\section*{Paschen--Back limit with residual spin--orbit structure}

\subsection*{1. Premises and result}

\paragraph{Model.} An atom at rest, without nuclear spin, is described in $LS$ coupling. A term has fixed quantum numbers $L$ and $S$ and spans a space of dimension $(2L+1)(2S+1)$. Couplings to other terms are left out. The operators $\mathbf L$ and $\mathbf S$ are in units of $\hbar$, with $L_\pm=L_x\pm iL_y$ and $S_\pm=S_x\pm iS_y$. The field $B$ is static, uniform and directed along $+z$. It couples linearly, with orbital $g$ factor 1 and spin $g$ factor 2; the model has no diamagnetic term. Within one term
\begin{equation}\label{eq:H}
H=E_0+H_Z+V,\qquad H_Z=b\,(L_z+2S_z),\qquad V=A\,\mathbf L\cdot\mathbf S,
\end{equation}
where $b=\mu_B B>0$. Here $E_0$ is the centre of gravity of the term and $A$ is a real constant of either sign. For one electron outside closed shells, $A$ is the one-electron spin--orbit constant $\zeta$. At $B=0$ the square of $\mathbf J=\mathbf L+\mathbf S$ is conserved, and the levels are
\begin{equation}\label{eq:zero}
E_J=E_0+\tfrac12A\,[J(J+1)-L(L+1)-S(S+1)].
\end{equation}

\paragraph{Transitions.} Primes mark the upper term. The two terms have opposite parity and the same $S$, and $\hbar\omega_0=E_0'-E_0$. Transitions are electric dipole. The spherical components $d_0=d_z$ and $d_{\pm1}=\mp(d_x\pm id_y)/\sqrt2$ form a vector built from electron positions, so
\begin{equation}\label{eq:dcomm}
[L_z,d_q]=q\,d_q,\qquad [\mathbf S,d_q]=0 .
\end{equation}
The polarisation $q=0$ is called $\pi$, and $q=\pm1$ are called $\sigma^\pm$. The strength of the line between a lower state $i$ and an upper state $f$ is $|\langle f|d_q|i\rangle|^2$. It contains neither populations nor an angular factor.

\paragraph{Small parameter.} For a normalised state $\psi$ of the term, the Cauchy--Schwarz inequality gives
\begin{equation}\label{eq:cs}
|\langle\mathbf L\cdot\mathbf S\rangle|=\Big|\sum_k\langle L_k\psi|S_k\psi\rangle\Big|\le\sqrt{L(L+1)S(S+1)} .
\end{equation}
The same bound follows for $L_zS_z$ and for $L_xS_y-L_yS_x$, in which each component again occurs at most once. All three operators are Hermitian, so the bound holds for their operator norms. Define
\begin{equation}\label{eq:eta}
v=|A|\sqrt{L(L+1)S(S+1)},\qquad \eta=\frac{2v}{b}.
\end{equation}
Then $\|V\|\le v$. Strong field means $\eta<1$ and $\eta'<1$. Order symbols refer to $b\to\infty$ at fixed $A$, $A'$ and fixed quantum numbers; in a statement about lines, $A$ inside an order symbol stands for the larger of $|A|$ and $|A'|$.

\paragraph{Result.} The levels are labelled by the projections $M_L$ and $M_S$:
\begin{equation}\label{eq:levels}
E=E_0+b\,(M_L+2M_S)+A\,M_LM_S+O(A^2/b).
\end{equation}
The lines that keep a finite strength in the limit have $M_S'=M_S$ and $M_L'=M_L+q$. They lie at
\begin{equation}\label{eq:lines}
\hbar\omega=\hbar\omega_0+q\,b+(A'M_L'-A\,M_L)\,M_S+O(A^2/b).
\end{equation}
The first two terms are the Lorentz triplet. The third is the residual spin--orbit structure, which is independent of the field. In a $^2S$--$^2P$ line, to this order, $\pi$ is single and each $\sigma$ is split by $\zeta$.

\subsection*{2. Route I: stationary perturbation theory}

\paragraph{Step 1: unperturbed states.} Take $E_0+H_Z$ as the unperturbed Hamiltonian. Its eigenstates are the products $|M_L,M_S\rangle$, with
\begin{equation}\label{eq:E0}
E^{(0)}=E_0+b\,(M_L+2M_S).
\end{equation}
This spectrum is degenerate whenever both $|M_L,M_S\rangle$ and $|M_L+2,M_S-1\rangle$ exist. The degeneracy has to be dealt with before a nondegenerate series is used.

\paragraph{Step 2: matrix of the perturbation.} Use $\mathbf L\cdot\mathbf S=L_zS_z+\frac12(L_+S_-+L_-S_+)$ and Condon--Shortley phases. With the abbreviations
\begin{equation}\label{eq:u}
u_L=L(L+1)-M_L^2,\qquad u_S=S(S+1)-M_S^2,
\end{equation}
the ladder operators give
\begin{equation}\label{eq:Vmat}
\begin{aligned}
V|M_L,M_S\rangle={}&A\,M_LM_S\,|M_L,M_S\rangle+\tfrac12A\,c_+|M_L+1,M_S-1\rangle\\
&+\tfrac12A\,c_-|M_L-1,M_S+1\rangle,
\end{aligned}
\end{equation}
where
\begin{equation}\label{eq:c}
c_\pm^2=(u_L\mp M_L)(u_S\pm M_S),\qquad c_\pm\ge0 .
\end{equation}
A coefficient vanishes when the state that it multiplies does not exist.

\paragraph{Step 3: blocks.} Each state in \eqref{eq:Vmat} has the same $M=M_L+M_S$. So $J_z$ commutes with $H$, and the matrix splits into blocks of fixed $M$. Inside one block
\begin{equation}\label{eq:block}
E^{(0)}=E_0+b\,(M+M_S).
\end{equation}
These values are distinct and are spaced by $b$. The degenerate partners of Step 1 differ in $M$, lie in different blocks and are not coupled. Nondegenerate perturbation theory therefore applies block by block.

By Kato's convergence theorem, the Rayleigh--Schr\"odinger series of a simple eigenvalue of a Hermitian matrix converges if the norm of the perturbation is less than half the distance to the nearest other eigenvalue. Here that condition is met for $v<b/2$, which is $\eta<1$. Every energy denominator is a multiple of $b$, so the term of order $k$ is a pure number times $A^k/b^{k-1}$.

\paragraph{Step 4: energies.} The first-order shift is the diagonal element of \eqref{eq:Vmat}:
\begin{equation}\label{eq:E1}
E^{(1)}=A\,M_LM_S .
\end{equation}
By \eqref{eq:block}, the state $|M_L+1,M_S-1\rangle$ lies lower than $|M_L,M_S\rangle$ by $b$, and $|M_L-1,M_S+1\rangle$ lies higher by $b$. The second-order shift is thus
\begin{equation}\label{eq:E2}
E^{(2)}=\frac{A^2}{4b}\,(c_+^2-c_-^2)=\frac{A^2}{2b}\,(M_S\,u_L-M_L\,u_S).
\end{equation}
In the difference $c_+^2-c_-^2$ the products $u_Lu_S$ and $M_LM_S$ cancel, and the cross terms double. Equations \eqref{eq:E0}, \eqref{eq:E1} and \eqref{eq:E2} prove \eqref{eq:levels} and give the coefficient of its remainder.

\paragraph{Step 5: states.} With the same denominators, the eigenstate to first order is
\begin{equation}\label{eq:state}
|M_L,M_S\rangle+\frac{A}{2b}\Big(c_+|M_L+1,M_S-1\rangle-c_-|M_L-1,M_S+1\rangle\Big).
\end{equation}
After normalisation, the weight of the leading product state is $1-p$, with
\begin{equation}\label{eq:p}
p=\frac{A^2}{4b^2}\,(c_+^2+c_-^2)+O(A^3/b^3).
\end{equation}
The eigenstates therefore tend to the product states.

\paragraph{Step 6: lines.} The dipole does not act on spin. The Wigner--Eckart theorem, applied to the orbital factor, gives
\begin{equation}\label{eq:WE}
|\langle M_L',M_S'|d_q|M_L,M_S\rangle|^2=\delta_{M_S'M_S}
\begin{pmatrix}L'&1&L\\-M_L'&q&M_L\end{pmatrix}^{2}|\langle L'\|d\|L\rangle|^2 .
\end{equation}
The $3j$ symbol vanishes unless $M_L'=M_L+q$. Its square, summed over $M_L$ and $M_L'$ at fixed $q$, is $1/3$. The three polarisations thus carry equal total strength.

The admixtures in \eqref{eq:state} have a different $M_S$ from the leading state. They give lines with $M_S'\ne M_S$ an amplitude $O(A/b)$ and hence a strength $O(A^2/b^2)$. Call these lines satellites; they fade in the limit. For the remaining lines, subtract the lower energy \eqref{eq:levels} from the upper one. The spin Zeeman energy $2bM_S$ cancels, the orbital part leaves $b(M_L'-M_L)=qb$, and the first-order shifts leave $(A'M_L'-AM_L)M_S$. This is \eqref{eq:lines}.

\paragraph{Step 7: $S$--$P$ lines.} For $L=0$ and $L'=1$ one has $M_L=0$ and $M_L'=q$, so
\begin{equation}\label{eq:SP}
\hbar\omega=\hbar\omega_0+q\,b+q\,A'M_S+O(A'^2/b).
\end{equation}
Each squared $3j$ symbol equals $1/3$, so all $3(2S+1)$ transitions have the same strength. The $\pi$ transitions coincide at this order. Each $\sigma$ group has $2S+1$ components, spaced by $|A'|$. For $S=\frac12$ and $A'=\zeta$ the $\sigma$ offsets are $\pm\zeta/2$: each $\sigma$ is a pair split by $\zeta$.

\paragraph{Check in closed form.} For $^2P$ the blocks $M=\pm\frac12$ have dimension two. In the basis $|M-\frac12,\frac12\rangle$, $|M+\frac12,-\frac12\rangle$,
\begin{equation}\label{eq:doublet}
H'-E_0'=\begin{pmatrix}b(M+\frac12)+\frac12\zeta(M-\frac12)&\zeta/\sqrt2\\ \zeta/\sqrt2&b(M-\frac12)-\frac12\zeta(M+\frac12)\end{pmatrix}.
\end{equation}
The eigenvalues are
\begin{equation}\label{eq:roots}
\begin{aligned}
E_\pm-E_0'&=bM-\tfrac14\zeta\pm\tfrac12\sqrt{(b+\zeta M)^2+2\zeta^2}\\
&=b\,(M\pm\tfrac12)\pm\tfrac12\zeta\,(M\mp\tfrac12)\pm\frac{\zeta^2}{2b}+O(\zeta^3/b^2).
\end{aligned}
\end{equation}
With $M_S=\pm\frac12$ and $M_L=M\mp\frac12$, the three terms reproduce \eqref{eq:E0}, \eqref{eq:E1} and \eqref{eq:E2}. The two states with $M_L=0$ are shifted by $\pm\zeta^2/2b$. The $\pi$ line thus has a splitting $\zeta^2/b$ at second order, which vanishes in the limit.

\subsection*{3. Route II: averaging over the Larmor precession}

\paragraph{Step 1: precessing frame.} Put $\omega_B=b/\hbar$ and write the propagator as
\begin{equation}\label{eq:U}
U(t)=e^{-iHt/\hbar}=e^{-i(E_0+H_Z)t/\hbar}\,U_I(t).
\end{equation}
The commutators $[H_Z,L_\pm]=\pm bL_\pm$ and $[H_Z,S_\pm]=\pm2bS_\pm$ integrate to
\begin{equation}\label{eq:larmor}
\begin{aligned}
e^{iH_Zt/\hbar}L_\pm e^{-iH_Zt/\hbar}&=e^{\pm i\omega_Bt}L_\pm,\\
e^{iH_Zt/\hbar}S_\pm e^{-iH_Zt/\hbar}&=e^{\pm2i\omega_Bt}S_\pm .
\end{aligned}
\end{equation}
Under $H_Z$ the orbital moment precesses at $\omega_B$ and the spin at $2\omega_B$, while both $z$ components stay fixed. Split the coupling as $V=V_0+W+W^\dagger$, with $V_0=AL_zS_z$ and $W=\frac12AL_+S_-$. Then $U_I(0)=1$ and
\begin{equation}\label{eq:VI}
i\hbar\,\dot U_I=V_IU_I,\qquad V_I(t)=V_0+We^{-i\omega_Bt}+W^\dagger e^{i\omega_Bt}.
\end{equation}
The transverse part oscillates at the difference of the two precession frequencies. The mean of $V_I$ over one period is $V_0$. Define the averaged Hamiltonian and its propagator:
\begin{equation}\label{eq:Hbar}
\bar H=E_0+b\,(L_z+2S_z)+A\,L_zS_z,\qquad \bar U(t)=e^{-i\bar Ht/\hbar}.
\end{equation}

\paragraph{Step 2: error of the averaging.} Introduce an antiderivative of the oscillating part,
\begin{equation}\label{eq:K}
K(t)=\frac{W^\dagger e^{i\omega_Bt}-We^{-i\omega_Bt}}{b},\qquad i\hbar\,\dot K=V_0-V_I .
\end{equation}
At $t=0$ it is $K(0)=i(A/b)(L_xS_y-L_yS_x)$. By \eqref{eq:larmor}, $K(t)$ and $V_I(t)$ are unitary transforms of $K(0)$ and $V$. The bound \eqref{eq:cs} then gives, at all times,
\begin{equation}\label{eq:norms}
\|K\|\le\eta/2,\qquad\|V_I\|\le v,\qquad\|V_0\|\le v .
\end{equation}
Now differentiate $Y(t)=e^{iV_0t/\hbar}(1+K)\,U_I$, keeping the order of the factors:
\begin{equation}\label{eq:Y}
\begin{aligned}
i\hbar\,\dot Y&=e^{iV_0t/\hbar}\big[-V_0(1+K)+(V_0-V_I)+(1+K)V_I\big]U_I\\
&=e^{iV_0t/\hbar}\,(KV_I-V_0K)\,U_I .
\end{aligned}
\end{equation}
All terms of first order in $A$ have cancelled. The right side has norm at most $\eta v$, so $\|Y(t)-Y(0)\|\le\eta vt/\hbar$ for $t\ge0$.

Since $H_Z$ commutes with $V_0$, one has $\bar U^\dagger U=e^{iV_0t/\hbar}U_I$. This operator differs from $Y(t)$ by at most $\eta/2$ in norm, and $Y(0)$ differs from $1$ by at most $\eta/2$. The triangle inequality gives
\begin{equation}\label{eq:bound}
\|U(t)-\bar U(t)\|\le\eta\,(1+vt/\hbar).
\end{equation}
At any fixed time the error tends to zero as $b\to\infty$.

\paragraph{Step 3: levels from the time evolution.} The operators $L_z$ and $S_z$ commute with $\bar H$, whose eigenvalues are
\begin{equation}\label{eq:Ebar}
\bar E=E_0+b\,(M_L+2M_S)+A\,M_LM_S .
\end{equation}
If $v=0$, then $H=\bar H$ and nothing remains to be shown. Let $v>0$ and $\eta<1$. Take a unit vector $\psi$ with $\bar H\psi=\bar E\psi$ and form the time average
\begin{equation}\label{eq:chi}
\chi=\frac1\tau\int_0^\tau e^{i\bar Et/\hbar}\,U(t)\,\psi\,dt .
\end{equation}
With $\bar U$ in place of $U$ the average would be $\psi$. So \eqref{eq:bound} gives the lower bound
\begin{equation}\label{eq:lower}
\|\chi\|\ge1-\eta-\frac{\eta v\tau}{2\hbar}.
\end{equation}
Suppose that $\psi$ is composed of eigenvectors of $H$ whose energies all satisfy $|E-\bar E|\ge\delta>0$. The average multiplies each component by a factor of modulus $|\sin y|/|y|$, with $y=(E-\bar E)\tau/2\hbar$. Hence $\|\chi\|\le2\hbar/(\delta\tau)$. Choose $\tau=\hbar(1-\eta)/(\eta v)$, for which the right side of \eqref{eq:lower} is $(1-\eta)/2$. The two bounds are compatible only if
\begin{equation}\label{eq:delta}
\delta\le\delta_0=\frac{4\eta v}{(1-\eta)^2}=\frac{8v^2}{b\,(1-\eta)^2}.
\end{equation}
Consider the window $|E-\bar E|\le\delta_0$. No unit vector of the eigenspace of $\bar E$ can be orthogonal to all eigenvectors of $H$ in this window. The window therefore holds at least as many eigenvalues of $H$ as the degeneracy of $\bar E$.

The products $M_LM_S$ are multiples of $\frac12$, so for large $b$ distinct values of $\bar E$ are at least $|A|/2$ apart, while $\delta_0\to0$. The windows become disjoint. The degeneracies add up to the dimension of the term, so each window then holds just its own number of eigenvalues. Since $\delta_0=O(A^2/b)$, this proves \eqref{eq:levels}.

\paragraph{Step 4: motion of the dipole.} Let $D_q$ be the part of $d_q$ that maps the lower term into the upper one. Define its correlation function, with the trace taken over the lower term:
\begin{equation}\label{eq:C}
C_q(t)=\mathrm{Tr}\big[D_q^\dagger\,U'^\dagger(t)\,D_q\,U(t)\big]=\sum_{f,i}|\langle f|d_q|i\rangle|^2\,e^{i(E_f-E_i)t/\hbar}.
\end{equation}
Its frequencies are the line positions, and its coefficients are the strengths. Let $\bar C_q$ be the same trace with the averaged propagators. Replace the two propagators one after the other, and use \eqref{eq:bound} and the Cauchy--Schwarz inequality for traces:
\begin{equation}\label{eq:Cerr}
|C_q(t)-\bar C_q(t)|\le C_q(0)\,\big[\eta\,(1+vt/\hbar)+\eta'(1+v't/\hbar)\big].
\end{equation}
To evaluate $\bar C_q$, write \eqref{eq:dcomm} as $L_zD_q=D_q(L_z+q)$ and $S_zD_q=D_qS_z$. Moving $D_q$ to the left through $\bar H'$ gives $\bar H'D_q=D_q(\bar H+\hbar\Omega_q)$, where
\begin{equation}\label{eq:Omega}
\hbar\Omega_q=\hbar\omega_0+q\,b+\big[A'(L_z+q)-A\,L_z\big]S_z .
\end{equation}
This operator acts on the lower term and commutes with $\bar H$. Therefore $\bar U'^\dagger D_q\bar U=D_q\,e^{i\Omega_qt}$, and
\begin{equation}\label{eq:Cbar}
\bar C_q(t)=\mathrm{Tr}\big[D_q^\dagger D_q\,e^{i\Omega_qt}\big].
\end{equation}
The operator $D_q^\dagger D_q$ commutes with $L_z$ and $S_z$. The frequencies in \eqref{eq:Cbar} are thus the eigenvalues of $\Omega_q$ on those states $|M_L,M_S\rangle$ that $D_q$ does not annihilate. As $D_q$ raises $L_z$ by $q$ and conserves $S_z$, these eigenvalues are the leading terms of \eqref{eq:lines}, with $M_L'=M_L+q$ and $M_S'=M_S$.

After division by the carrier $e^{i(\omega_0+q\omega_B)t}$, the function $\bar C_q$ is independent of $b$. By \eqref{eq:Cerr}, $C_q$ divided by the same carrier converges to it at each $t$. In the limit all strength therefore lies in these lines. Step 3 bounds the error of their positions by $\delta_0+\delta_0'=O(A^2/b)$. This proves \eqref{eq:lines}.

\paragraph{Step 5: $S$--$P$ lines.} For a lower $S$ term, $L_z=0$ and $D_q^\dagger D_q$ is a multiple of the unit operator. The trace is a geometric sum over $M_S$. With $\varphi=qA't/\hbar$,
\begin{equation}\label{eq:kernel}
\frac{\bar C_q(t)}{\bar C_q(0)}=\frac{e^{i(\omega_0+q\omega_B)t}}{2S+1}\sum_{M_S=-S}^{S}e^{iM_S\varphi}
=e^{i(\omega_0+q\omega_B)t}\,\frac{\sin[(2S+1)\varphi/2]}{(2S+1)\sin(\varphi/2)}.
\end{equation}
For $q=0$ every term of the sum is 1: the $\pi$ dipole oscillates at the single frequency $\omega_0$. For $q=\pm1$ the carrier is modulated by $2S+1$ equally weighted frequencies. For $^2S$--$^2P$ the modulation is $\cos(\zeta t/2\hbar)$, which has the two frequencies $\pm\zeta/2\hbar$. Each $\sigma$ is again split by $\zeta$.

\subsection*{4. What each route assumes}

\paragraph{Common premises.} Both routes use the Hamiltonian \eqref{eq:H}: isolated $LS$ terms, a constant $A$ for each term, a coupling linear in a static uniform field, and no nuclear spin. Both use a dipole operator that does not act on spin. The limit $b\to\infty$ is taken within this model.

\paragraph{Route I.} It assumes that $J_z$ is conserved, which removes the degeneracy of $H_Z$ from the problem. It uses the gap $b$ inside each block; the condition $\eta<1$ is sufficient for convergence. It uses the explicit ladder elements \eqref{eq:Vmat} and the Wigner--Eckart theorem. In return it gives the coefficient \eqref{eq:E2} of the remainder and the admixtures \eqref{eq:state} that produce the satellites.

\paragraph{Route II.} It assumes that $V$, seen in the precessing frame, is a constant plus terms of frequency $\pm\omega_B$. It uses commutators, unitarity and the norm bound \eqref{eq:cs}. It needs no division into blocks, no convergent series and no $3j$ symbols. The estimate \eqref{eq:bound} holds for each $b>0$. Its right side is small for $\eta\ll1$ and $t\ll\hbar b/v^2$, and this interval contains many modulation periods $2\pi\hbar/|A|$ when $b\gg v^2/|A|$. The count of levels needs $\eta<1$ and disjoint windows. The outcome is the bound \eqref{eq:delta} on the remainder, without its coefficient.

\paragraph{Where the routes meet.} The operator $KV_I-V_0K$, which Route II bounds, has the mean $[W^\dagger,W]/b$ over one period. The products $W^\dagger W$ and $WW^\dagger$ are diagonal in the product basis, with entries $A^2c_+^2/4$ and $A^2c_-^2/4$. The mean is therefore the second-order shift \eqref{eq:E2} of Route I.

Both routes rest on unequal orbital and spin $g$ factors. Replace the spin factor 2 by $g_S$. The gap of Route I becomes $|g_S-1|\,b$, and the oscillation frequency of Route II becomes $|g_S-1|\,\omega_B$. For $g_S\ne1$ the leading terms of \eqref{eq:lines} are unchanged, because $g_SbM_S$ cancels between the two terms. For $g_S=1$, $H_Z=bJ_z$ commutes with $V$, the levels are $E_J+bM$ at every field, and $\mathbf L$ and $\mathbf S$ do not decouple.

\subsection*{5. A quintet multiplet in a magnetic star}

\paragraph{Parameters.} Take a lower $^5S$ term and an upper $^5P$ term, with $S=2$, as a model of the O~I quintet triplet. Two parameters are assumed: a vacuum wavelength $\lambda_0=2\pi c/\omega_0$ of 777 nm, and $A'/hc=1$ cm$^{-1}$. Let the emitting region of the star have a uniform field of 30 T. All numbers below belong to this model.

At zero field the lower term has $J=2$. By \eqref{eq:zero}, the upper levels $J'=1,2,3$ give three lines, offset from $\hbar\omega_0$ by $-3\,A'$, $-A'$ and $2\,A'$. In the field, $b/hc=14.0$ cm$^{-1}$. With $v'=\sqrt{12}\,A'$ one finds $\eta'=0.495$, so the series of Route I converges. The condition $\eta'<1$ holds for fields above 14.8 T. In the lower term $V=0$, and its levels are $E_0+2bM_S$ at every field.

\paragraph{Pattern.} By \eqref{eq:SP}, the first-order pattern has eleven lines: five equal $\sigma^-$ components, one $\pi$ line five times as strong as each of them, and five equal $\sigma^+$ components. To first order in the offset, $\Delta\lambda=-\lambda_0^2\,\Delta\omega/2\pi c$. The $\sigma$ groups are then centred 0.846 nm on either side of $\lambda_0$, with $\sigma^+$ at the shorter wavelength. Their components are 0.0604 nm apart.

Let $\Delta=\hbar\omega-\hbar\omega_0-qb$ be the offset from the Lorentz triplet. Adding \eqref{eq:E2}, with $u_L=2-q^2$ and $u_S=6-M_S^2$, gives
\begin{equation}\label{eq:quintet}
\frac{\Delta}{A'}=q\,M_S+\frac{A'}{2b}\big[M_S\,(2-q^2)-q\,(6-M_S^2)\big]+O(A'^2/b^2).
\end{equation}
At second order the $\pi$ line opens into five components spaced by $A'^2/b$, which is 0.0714 cm$^{-1}$ in wavenumber.

The table lists $\Delta/A'$ at first order (1st), through second order (2nd), and from numerical diagonalisation of \eqref{eq:H} for the fifteen upper states (num.). For $\eta'<1$ each eigenvalue lies within $b/2$ of its unperturbed value, by Weyl's inequality. The eigenvalues of a block are therefore labelled in ascending order of $M_S$.

\begin{center}
\begin{tabular}{r|rrr|rrr|rrr}
 & \multicolumn{3}{c|}{$\sigma^+$} & \multicolumn{3}{c|}{$\pi$} & \multicolumn{3}{c}{$\sigma^-$}\\
$M_S$ & 1st & 2nd & num. & 1st & 2nd & num. & 1st & 2nd & num.\\ \hline
$-2$ & $-2$ & $-2.143$ & $-2.125$ & $0$ & $-0.143$ & $-0.132$ & $2$ & $2.000$ & $2.000$\\
$-1$ & $-1$ & $-1.214$ & $-1.199$ & $0$ & $-0.071$ & $-0.087$ & $1$ & $1.143$ & $1.132$\\
$0$ & $0$ & $-0.214$ & $-0.212$ & $0$ & $0$ & $-0.030$ & $0$ & $0.214$ & $0.212$\\
$1$ & $1$ & $0.857$ & $0.848$ & $0$ & $0.071$ & $0.046$ & $-1$ & $-0.786$ & $-0.771$\\
$2$ & $2$ & $2.000$ & $2.000$ & $0$ & $0.143$ & $0.152$ & $-2$ & $-1.857$ & $-1.834$
\end{tabular}
\end{center}

The largest error is $0.23\,A'$ at first order and falls to $0.030\,A'$ at second order. The transitions with $q=1$, $M_S=2$ and with $q=-1$, $M_S=-2$ reach blocks of dimension one, so their first-order positions receive no correction.

The expansion \eqref{eq:quintet} can be tested in the same way at other fields: the figure shows its largest error over the fifteen transitions, measured against numerical diagonalisation, as a function of $B$ at fixed $A'/hc=1$ cm$^{-1}$. Well above 14.8 T, where $\eta'=1$, the error of $\Delta/A'$ falls as $1/B$ at first order and as $1/B^2$ once the second-order term is included. The main lines thus approach the field-independent offsets $qA'M_S$ with the remainder $O(A'^2/b)$ stated in \eqref{eq:SP}.

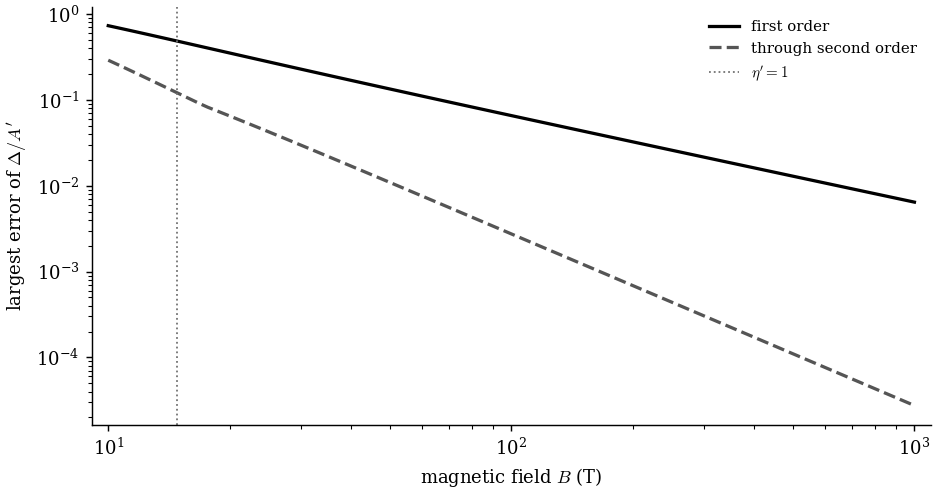

\paragraph{Satellites.} The operator $d_q$ maps $|0,M_S\rangle$ onto a multiple of the upper product state $|q,M_S\rangle$. The fraction of its strength that goes into satellites is thus the $p$ of \eqref{eq:p}. The mean of $M_S^2$ over the five spin states is 2. To leading order the mean of $p$ is then $4\,(A'/b)^2$ for $\pi$ and $2\,(A'/b)^2$ for each $\sigma$, here 2.0 and 1.0 per cent.

\paragraph{Field from the pattern.} Give the five lower states equal weight. By completeness of the upper eigenstates, the strength-weighted mean photon energy in polarisation $q$, satellites included, is
\begin{equation}\label{eq:centroid}
\langle\hbar\omega\rangle_q=\frac15\sum_{M_S=-2}^{2}\big[\langle q,M_S|H'|q,M_S\rangle-E_0-2bM_S\big]=\hbar\omega_0+q\,b .
\end{equation}
The spin--orbit part drops out because $M_S$ sums to zero. In the model the two $\sigma$ centroids are therefore $2b$ apart at every field.

The unweighted mean of the five main components of a $\sigma$ group is different: by \eqref{eq:quintet} it is displaced by $-2qA'^2/b$ at second order. A field read from the separation of these two means is too low by the fraction $2\,(A'/b)^2$ to leading order. At 30 T this is 1.02 per cent, and the numerical eigenvalues give 1.02 per cent.